\section*{Driving pressure for a grain to consume nanotwinned copper}

\subsection*{Conventions for all problems}

A nanotwinned layer consists of equal hexagonal columns that fill it without gaps. The width $D$ is the distance between opposite sides of a hexagon. Twin boundaries lie perpendicular to the column axis, at the same heights in all columns, and $s$ is the distance from one twin boundary to the next. The energies per area are $\gamma_t$ for a twin boundary, $\gamma_b$ for a boundary between columns or between ordinary grains, and $\gamma_f$ for the front of the invading grain. All three are constants, independent of orientation. Energies of junction lines are set to zero.

The invading grain contains no twins and no internal boundaries. Elastic and dislocation energies per volume are taken as equal on both sides of the front, so that interfaces alone supply the driving pressure. This pressure is the energy released per volume swept, positive when the invading grain grows. Under a pressure $p$ a front advances along its normal at the speed $v=Mp$, with a constant mobility $M$.

\subsection*{Problem 1 (5 points)}

Find the area of twin boundary and the area of column boundary per volume of the layer, and from them the stored interface energy per volume.

\subsubsection*{Solution 1}

Let a column have cross-section $A_c$. A length $s$ of it has the volume $A_c s$ and contains one twin boundary of area $A_c$. The twin area per volume is therefore
\begin{equation}
S_t=\frac{A_c}{A_c s}=\frac1s .
\end{equation}

For the column boundaries, place the hexagon with two sides at $x=\pm D/2$. Its extent in the other direction is $2(D-|x|)/\sqrt3$, which gives the area
\begin{equation}
A_c=2\int_0^{D/2}\frac{2(D-x)}{\sqrt3}\,dx=\frac{\sqrt3}{2}D^2 .
\end{equation}
At $x=D/2$ the extent equals the side length, $D/\sqrt3$, so the perimeter is $6D/\sqrt3=2\sqrt3\,D$. Each side face belongs to two columns, and half of the perimeter is counted for each:
\begin{equation}
S_b=\frac{1}{2}\,\frac{2\sqrt3\,D}{\sqrt3 D^2/2}=\frac2D .
\end{equation}
The stored interface energy per volume is
\begin{equation}
u=\gamma_t S_t+\gamma_b S_b=\frac{\gamma_t}{s}+\frac{2\gamma_b}{D}.
\label{eq:u}
\end{equation}

\subsection*{Problem 2 (7 points)}

A planar front of the invading grain is inclined to the twin planes. In the direction normal to one pair of column sides it rises by $Ns$ over the distance $D$, where $N$ is a positive whole number. The front moves as a rigid plane. Show that the driving pressure is constant during the motion, and find the speed.

\subsubsection*{Solution 2}

The tilt angle $\theta$ between front and twin planes obeys $\tan\theta=Ns/D$. Seen along the column axis, the columns repeat over a rectangle of sides $D$ and $\sqrt3D$, which has the area of two columns. The piece of front above this rectangle has the area
\begin{equation}
A=\frac{\sqrt3D^2}{\cos\theta}.
\end{equation}

Let the front advance by $\delta$ along its normal. The piece rises by $Ns$, a whole number of spacings, so it cuts twin planes along a total length $N\sqrt3D$ at every stage of the motion. Each cut edge recedes within its twin plane by $\delta/\sin\theta$. The twin area removed, divided by $A\delta$, is
\begin{equation}
\frac{N\sqrt3D}{\sin\theta}\,\frac{\cos\theta}{\sqrt3D^2}=\frac{N}{D\tan\theta}=\frac1s .
\end{equation}

Above the rectangle lie column boundaries with a total projected length of twice half a perimeter, $2\sqrt3D$. They are shortened along the axis by $\delta/\cos\theta$. The column-boundary area removed, divided by $A\delta$, is
\begin{equation}
\frac{2\sqrt3D}{\cos\theta}\,\frac{\cos\theta}{\sqrt3D^2}=\frac2D .
\end{equation}

The front keeps its area during a rigid translation, so $\gamma_f$ drops out of the balance. The energy released per volume swept is
\begin{equation}
P=\frac{\gamma_t}{s}+\frac{2\gamma_b}{D},
\label{eq:P}
\end{equation}
the same at every position of the front, and the speed along the normal is
\begin{equation}
v=MP .
\label{eq:v}
\end{equation}
The two terms of $P$ are equal at the spacing $s_e=\gamma_tD/(2\gamma_b)$. Below $s_e$ the twins supply the larger part of the pressure, above it the column boundaries do.

\subsection*{Problem 3 (7 points)}

Now let the planar front lie parallel to the twin planes. The energy of each twin boundary is released evenly while the front advances over a distance $w\le s$; over the remaining distance $s-w$ the column boundaries act alone. Find the mean speed, its two limits, and its trend with $w$.

\subsubsection*{Solution 3}

Write $p_b=2\gamma_b/D$. The pressure is $p_b+\gamma_t/w$ over the distance $w$ and $p_b$ over the distance $s-w$. The time for one spacing is the sum of distance over speed:
\begin{equation}
\tau=\frac{w}{M(p_b+\gamma_t/w)}+\frac{s-w}{Mp_b}
=\frac{1}{Mp_b}\left(s-\frac{w\gamma_t}{wp_b+\gamma_t}\right).
\label{eq:tau}
\end{equation}
The mean speed is $\bar v=s/\tau$. Its limits are
\begin{equation}
\bar v\to Mp_b=\frac{2M\gamma_b}{D}\quad(w\to0),\qquad
\bar v=M\left(p_b+\frac{\gamma_t}{s}\right)=MP\quad(w=s).
\label{eq:limits}
\end{equation}
The derivative of the time,
\begin{equation}
\frac{d\tau}{dw}=-\frac{\gamma_t^2}{Mp_b\,(wp_b+\gamma_t)^2},
\end{equation}
is negative, so the mean speed rises with $w$ from the first limit to the second.

The energy released per volume, averaged over one spacing, is $P$ for every $w$. The mean speed nevertheless depends on $w$, because a speed averaged over time gives more weight to the slow stretches. Equation \eqref{eq:v} thus requires a steady release of the twin energy, which the inclined front of Problem 2 provides. For an abrupt release at a parallel front, the twins add nothing to the mean speed.

\subsection*{Problem 4 (7 points)}

A spherical invading grain of radius $R$ lies wholly inside the nanotwinned layer and stays spherical. Replace the energy of the layer by its mean density $u=P$, released steadily. Find the net pressure on the front, the radius above which the grain grows, and the time for growth from $R_0$ to $R_1$.

\subsubsection*{Solution 4}

Relative to the layer without the grain, the energy is
\begin{equation}
G(R)=4\pi R^2\gamma_f-\frac{4\pi}{3}R^3P .
\end{equation}
Growth by $dR$ sweeps the volume $4\pi R^2dR$. The net pressure is
\begin{equation}
p(R)=-\frac{1}{4\pi R^2}\frac{dG}{dR}=P-\frac{2\gamma_f}{R}
=P\left(1-\frac{R_c}{R}\right),\qquad R_c=\frac{2\gamma_f}{P}.
\label{eq:Rc}
\end{equation}
The grain grows for $R>R_c$ and shrinks for $R<R_c$. Curvature lowers the pressure by the fraction $R_c/R$, which tends to zero as $R$ grows; for a planar front the curvature term vanishes, in agreement with Problem 2.

With $dR/dt=Mp(R)$ and $R_0>R_c$, separation of variables gives
\begin{equation}
t=\frac{1}{MP}\int_{R_0}^{R_1}\frac{R\,dR}{R-R_c}
=\frac{1}{MP}\left[R_1-R_0+R_c\ln\frac{R_1-R_c}{R_0-R_c}\right].
\end{equation}
Growth from $2R_c$ to $10R_c$ takes 1.27 times as long as a planar front needs for the same distance.

\subsection*{Problem 5 (6 points)}

The opposite pad consists of fine grains without twins. Its boundaries have no preferred orientation, and a straight test line crosses one boundary per length $\ell$ on average. Find the driving pressure $P_f$ for a planar front that consumes the pad. At which $\ell$ does it equal the pressure $P$ of the nanotwinned layer?

\subsubsection*{Solution 5}

Let $S_V$ be the boundary area per volume. A boundary element whose normal makes an angle $\vartheta$ with the test line presents the fraction $|\cos\vartheta|$ of its area to the line. For normals without preferred orientation the mean of this fraction is
\begin{equation}
\langle|\cos\vartheta|\rangle=\int_0^{\pi/2}\cos\vartheta\,\sin\vartheta\,d\vartheta=\frac12 .
\end{equation}
The number of crossings per length is therefore $S_V/2$. Setting it equal to $1/\ell$ gives $S_V=2/\ell$. A planar front removes this area without changing its own, so the pressure, averaged over a large front, is
\begin{equation}
P_f=\frac{2\gamma_b}{\ell}.
\label{eq:Pf}
\end{equation}
The condition $P_f=P$ is met at
\begin{equation}
\ell^*=\frac{2\gamma_b}{P}=\frac{D}{1+\gamma_tD/(2\gamma_bs)} .
\label{eq:lstar}
\end{equation}
Since $\ell^*<D$, a twin-free pad must have a mean intercept smaller than the column width to match the stored energy of the nanotwinned layer. For $\ell<\ell^*$ the pad offers the larger pressure. With equal mobility on both sides, the speeds stand in the ratio $P_f/P=\ell^*/\ell$.

\subsection*{Problem 6 (8 points)}

A nanotwinned copper layer, 2000 nm thick, is bonded to a fine-grained copper pad, 1000 nm thick, and annealed at constant temperature for 3600 s. The layer has $D=$ 500 nm and $s=$ 20 nm; the pad has $\ell=$ 200 nm. The model uses the assumed energies $\gamma_t=$ 0.025 J/m$^2$ and $\gamma_b=$ 0.6 J/m$^2$, the assumption $\gamma_f=\gamma_b$, and an assumed mobility $M=$ 2 × 10⁻¹⁶ m$^4$/(J\,s) at the annealing temperature, equal on both sides.

A defect-free grain has spread along the bond line, and its two planar fronts leave the bond line in opposite directions.

(a) Find the driving pressures on both sides.

(b) Decide whether the anneal suffices to consume the pad, and whether it suffices to consume the nanotwinned layer. For the layer, treat a front inclined as in Problem 2 with $N=2$, and a parallel front with abrupt release of the twin energy. For the inclined front, count the time along one column axis from the moment the front crosses the bond line there.

(c) Can a single spherical grain of radius $\ell$, embedded in the nanotwinned layer, grow?

\subsubsection*{Solution 6}

(a) In the nanotwinned layer the twins contribute $\gamma_t/s=$ 1.25 MPa and the column boundaries $2\gamma_b/D=$ 2.40 MPa. By equation \eqref{eq:P} the sum is
\begin{equation}
P=\text{3.65 MPa}.
\end{equation}
The spacing of equal contributions is $s_e=$ 10.4 nm. It lies below the actual spacing, so the column boundaries supply the larger part. For the pad, equation \eqref{eq:Pf} gives $P_f=$ 6 MPa. The pad offers the larger pressure, in accordance with $\ell<\ell^*=$ 329 nm from equation \eqref{eq:lstar}.

The twin spacing $s$ is varied in the figure, which shows $P$ and its two contributions at fixed $D=$ 500 nm, $\gamma_t=$ 0.025 J/m$^2$ and $\gamma_b=$ 0.6 J/m$^2$, together with $P_f$ of the pad at $\ell=$ 200 nm. The contributions cross at $s_e$, and toward wide spacings $P$ levels off at the share of the column boundaries. Only at spacings below $s_e$ does $P$ rise above $P_f$.

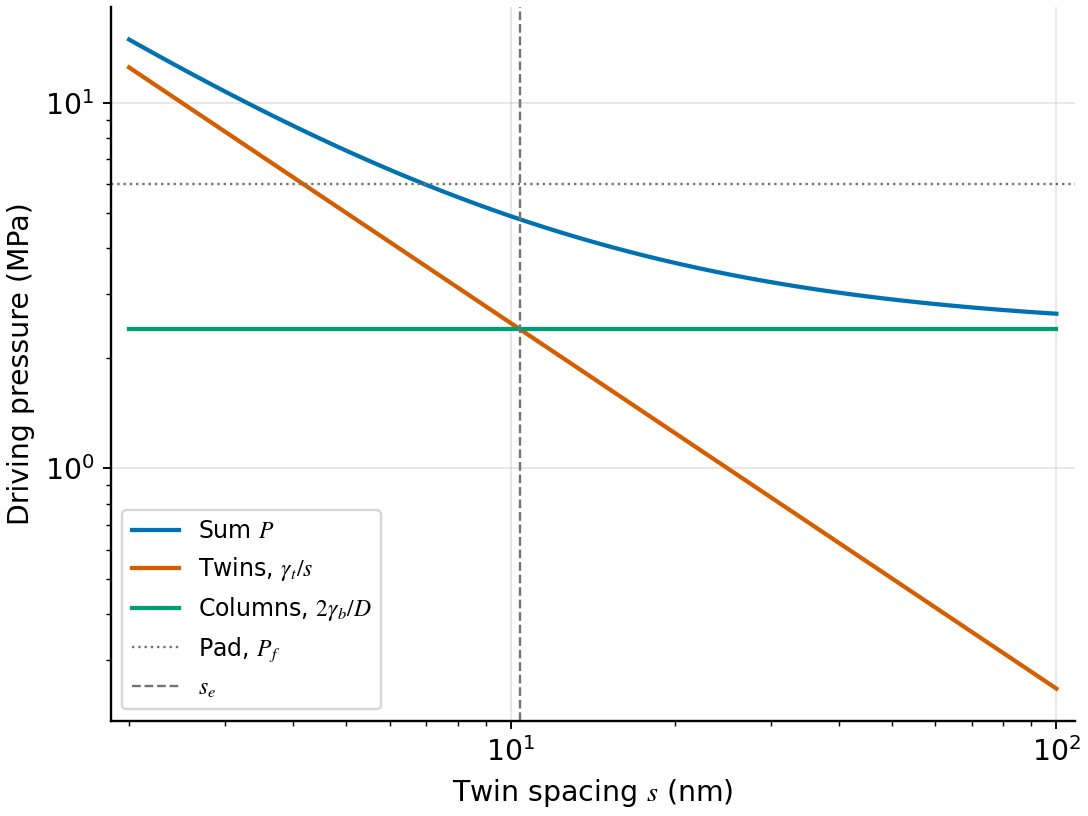

(b) The front in the pad moves at $MP_f$. The inclined front in the layer moves at $MP$ along its normal, and hence at $MP/\cos\theta$ along a column axis, with $\tan\theta=2s/D$. Its time for the layer thickness $H$ is
\begin{equation}
t=\frac{H\cos\theta}{MP},\qquad \cos\theta=\frac{1}{\sqrt{1+(2s/D)^2}} .
\end{equation}
The parallel front with abrupt release has the mean speed $2M\gamma_b/D$ from equation \eqref{eq:limits}. The results are:

\begin{center}
\begin{tabular}{lcc}
Front & Speed along normal (nm/s) & Time to cross (s)\\
\hline
Into the pad & 1.20 & 833\\
Into the layer, inclined & 0.730 & 2730\\
Into the layer, parallel & 0.480 & 4170
\end{tabular}
\end{center}

The anneal suffices to consume the pad. It also suffices for the inclined front to cross the nanotwinned layer. The parallel front with abrupt release does not get through: when the anneal ends, 272 nm of the nanotwinned layer remain. In this model the way in which the front meets the twin planes decides whether the nanotwinned layer survives.

(c) Equation \eqref{eq:Rc} gives $R_c=$ 329 nm. The radius $\ell$ is smaller, so such a grain shrinks. The grain along the bond line can advance because its planar fronts carry no curvature term.

The pressures, speeds and times are those of the model with its assumed energies and mobility. The driving pressure and the speed of steady advance into the nanotwinned layer are
\begin{equation}
P=\frac{\gamma_t}{s}+\frac{2\gamma_b}{D},\qquad v=MP .
\end{equation}